\section{Quantum of thermal conductance from a single node}
\label{app:node}

A single node joining two semi-infinite strings is a model with one scattering site in which the thermal conductance of a phonon branch follows in closed form. When the node has no mass, the branch conducts
\begin{equation}
G_Q=\frac{\pi^2k_B^2T}{3h},
\label{eq:GQ}
\end{equation}
where $T$ is the mean temperature of the two reservoirs. The model is applied below to four branches at 0.1 K, representing a suspended silicon nitride bridge.

\subsection{Model and conventions}

Both strings have mass per length $\rho$ and tension $\tau$. Their wave speed is $c=\sqrt{\tau/\rho}$ and their impedance is $Z=\tau/c$. The node sits at $x=0$ and has mass $m\ge 0$. Angular frequency is $\omega$, time dependence is $e^{-i\omega t}$, and $\hbar=h/2\pi$. Heat current $J$ counts as positive from left to right.

The left and right strings end in reservoirs at temperatures $T_L$ and $T_R$. Each reservoir absorbs every wave that reaches it and emits waves with the Bose occupation
\begin{equation}
n_{L,R}(\omega)=\frac{1}{e^{\hbar\omega/k_BT_{L,R}}-1}.
\end{equation}
The motion is harmonic, so waves of different frequency do not exchange energy.

\subsection{Transmission of the node}

A wave of unit amplitude arriving from the left gives the displacements
\begin{equation}
u(x)=
\begin{cases}
e^{i\omega x/c}+r\,e^{-i\omega x/c}, & x<0,\\
t\,e^{i\omega x/c}, & x>0.
\end{cases}
\end{equation}
Continuity at the node requires $1+r=t$. Newton's law for the node reads
\begin{equation}
-m\omega^2t=\tau\left[u'(0^+)-u'(0^-)\right]=iZ\omega\,(t-1+r)=2iZ\omega\,(t-1).
\end{equation}
With $\Omega=2Z/m$ for $m>0$, the solution is
\begin{equation}
t=\frac{1}{1-i\omega/\Omega},\qquad
|t|^2=\frac{1}{1+(\omega/\Omega)^2}.
\label{eq:t}
\end{equation}
The impedances on both sides are equal, so $|t|^2$ is also the transmitted fraction of the energy. For $m=0$ Newton's law gives $t=1$ at every frequency.

\subsection{Heat current in closed form}

On a string of length $\ell$ with periodic counting, the wave numbers are spaced by $2\pi/\ell$. A right-moving mode with occupation $n_L$ carries the thermal energy current $\hbar\omega\,n_L\,c/\ell$. Summing over modes, subtracting the current from the right reservoir, and using $c\,dk=d\omega$ gives
\begin{equation}
J=\frac{1}{2\pi}\int_0^\infty \hbar\omega\,|t(\omega)|^2\,(n_L-n_R)\,d\omega .
\label{eq:J}
\end{equation}
The zero-point contributions of the two directions cancel. For the massless node the remaining integral is
\begin{equation}
\int_0^\infty\frac{x\,dx}{e^x-1}
=\sum_{j=1}^\infty\int_0^\infty x\,e^{-jx}\,dx
=\sum_{j=1}^\infty\frac{1}{j^2}=\frac{\pi^2}{6}.
\end{equation}
The heat current is therefore
\begin{equation}
J=\frac{\pi^2k_B^2}{6h}\left(T_L^2-T_R^2\right)
=\frac{\pi^2k_B^2}{3h}\,\frac{T_L+T_R}{2}\,(T_L-T_R).
\label{eq:Jexact}
\end{equation}
Dividing by $T_L-T_R$ gives Eq.~\eqref{eq:GQ} with $T=(T_L+T_R)/2$. Within this model the relation holds for finite temperature differences as well as for small ones. Neither $\rho$ nor $\tau$ remains in it.

\subsection{Comparison with the general statement}

Let a branch have a frequency $\omega(k)$ that rises strictly from zero to infinity as $k$ runs from zero to infinity, and let every wave be transmitted. Its group velocity is $v=d\omega/dk$, and the heat current is
\begin{equation}
J=\int_0^\infty\frac{dk}{2\pi}\,v(k)\,\hbar\omega(k)\,(n_L-n_R)
=\frac{1}{2\pi}\int_0^\infty\hbar\omega\,(n_L-n_R)\,d\omega .
\label{eq:general}
\end{equation}
The group velocity cancels against the density of wave numbers. Equation~\eqref{eq:general} coincides with Eq.~\eqref{eq:J} at $|t|^2=1$, so the general branch and the massless node conduct the same heat. The string is the case $\omega=ck$. A branch with $\omega=Ak^2$ and $A>0$ has a velocity $2Ak$ that varies with $k$, yet it has the same conductance.

The two frequency limits are part of the premise. For $T_L>T_R$ the integrand is positive at every $\omega>0$. A branch that starts above zero frequency, or ends at a finite frequency, lacks part of this integral and conducts less than $G_Q$.

\subsection{A node with mass}

For $m>0$ the same model shows what incomplete transmission does. Let $G_m=\partial J/\partial T_L$ at $T_L=T_R=T$, and define $b=\hbar\Omega/k_BT$ and $z=b/2\pi$. Equations~\eqref{eq:t} and \eqref{eq:J} give
\begin{equation}
\frac{G_m}{G_Q}=\frac{3}{\pi^2}\int_0^\infty
\frac{x^2e^x}{(e^x-1)^2}\,\frac{b^2}{x^2+b^2}\,dx .
\end{equation}
Integration by parts turns this into
\begin{equation}
\frac{G_m}{G_Q}=\frac{3b^4}{\pi^2}\int_0^\infty
\frac{2x\,dx}{(x^2+b^2)^2(e^x-1)} .
\end{equation}
Binet's formula for the digamma function $\psi$ states, for $z>0$,
\begin{equation}
\int_0^\infty\frac{2x\,dx}{(x^2+4\pi^2z^2)(e^x-1)}
=\ln z-\frac{1}{2z}-\psi(z).
\end{equation}
Its derivative with respect to $z$ supplies the required integral, and
\begin{equation}
\frac{G_m}{G_Q}=6z^3\left[\psi'(z)-\frac1z-\frac{1}{2z^2}\right].
\label{eq:Gm}
\end{equation}
For large $z$ the expansion $\psi'(z)=1/z+1/(2z^2)+1/(6z^3)-1/(30z^5)+\dots$ yields
\begin{equation}
\frac{G_m}{G_Q}=1-\frac{1}{5z^2}+O(z^{-4}).
\end{equation}
The massless limit $z\to\infty$ thus restores the quantum of conductance.

$G_m/G_Q$ is plotted against $z$, the only parameter on which it depends, from Eq.~\eqref{eq:Gm} and from the large-$z$ expansion cut off after its $1/z^2$ term. The full result rises towards the massless value, and the truncated expansion approaches it from below. At $z=1$ the full ratio is 0.870, while the truncated expansion gives 0.800.

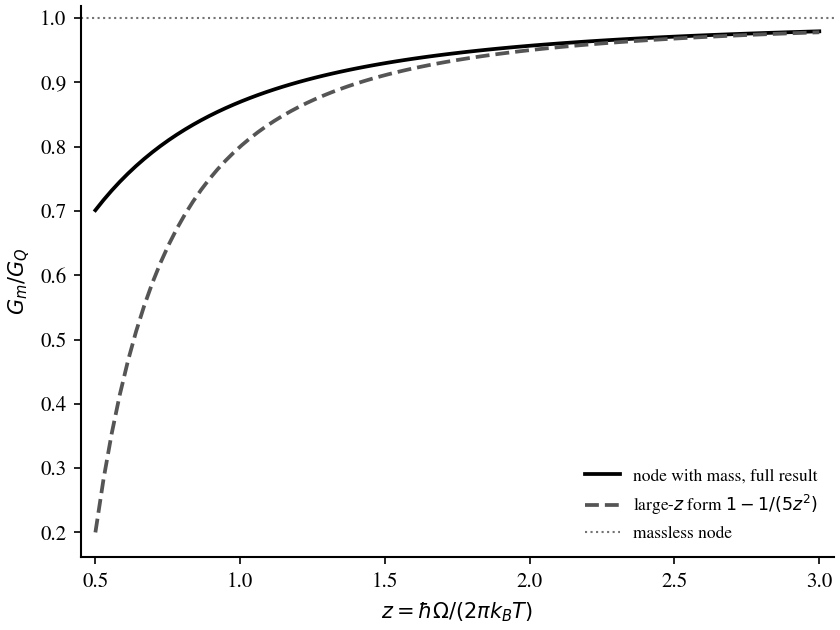

\subsection{Numbers for four branches}

The model bridge has four uncoupled acoustic branches, each assumed to meet the premises of Eq.~\eqref{eq:general}. Their heat currents add. At 0.1 K one branch conducts 9.46 × 10⁻¹⁴ W/K and the bridge conducts 3.79 × 10⁻¹³ W/K. With the reservoirs at 0.11 K and 0.09 K, whose mean is again 0.1 K, Eq.~\eqref{eq:Jexact} gives a total heat current of 7.57 × 10⁻¹⁵ W.

For comparison, a node with mass is placed in each of four strings, with an assumed node energy $\hbar\Omega$ of 0.04 meV. This corresponds to $z=$ 0.739, and Eq.~\eqref{eq:Gm} gives $G_m/G_Q=$ 0.806. The values in the table are conductances at 0.1 K. The entry for $\omega=Ak^2$ comes from numerical integration over $k$.

\begin{center}
\begin{tabular}{lll}
\hline
Branch & One branch (W/K) & Four branches (W/K)\\
\hline
String, massless node & 9.46 × 10⁻¹⁴ & 3.79 × 10⁻¹³\\
$\omega=Ak^2$, full transmission & 9.46 × 10⁻¹⁴ & 3.79 × 10⁻¹³\\
String, node with mass & 7.62 × 10⁻¹⁴ & 3.05 × 10⁻¹³\\
\hline
\end{tabular}
\end{center}

The first two rows agree because both branches cover all frequencies with unit transmission. The third row is lower because its transmission is less than one at every nonzero frequency.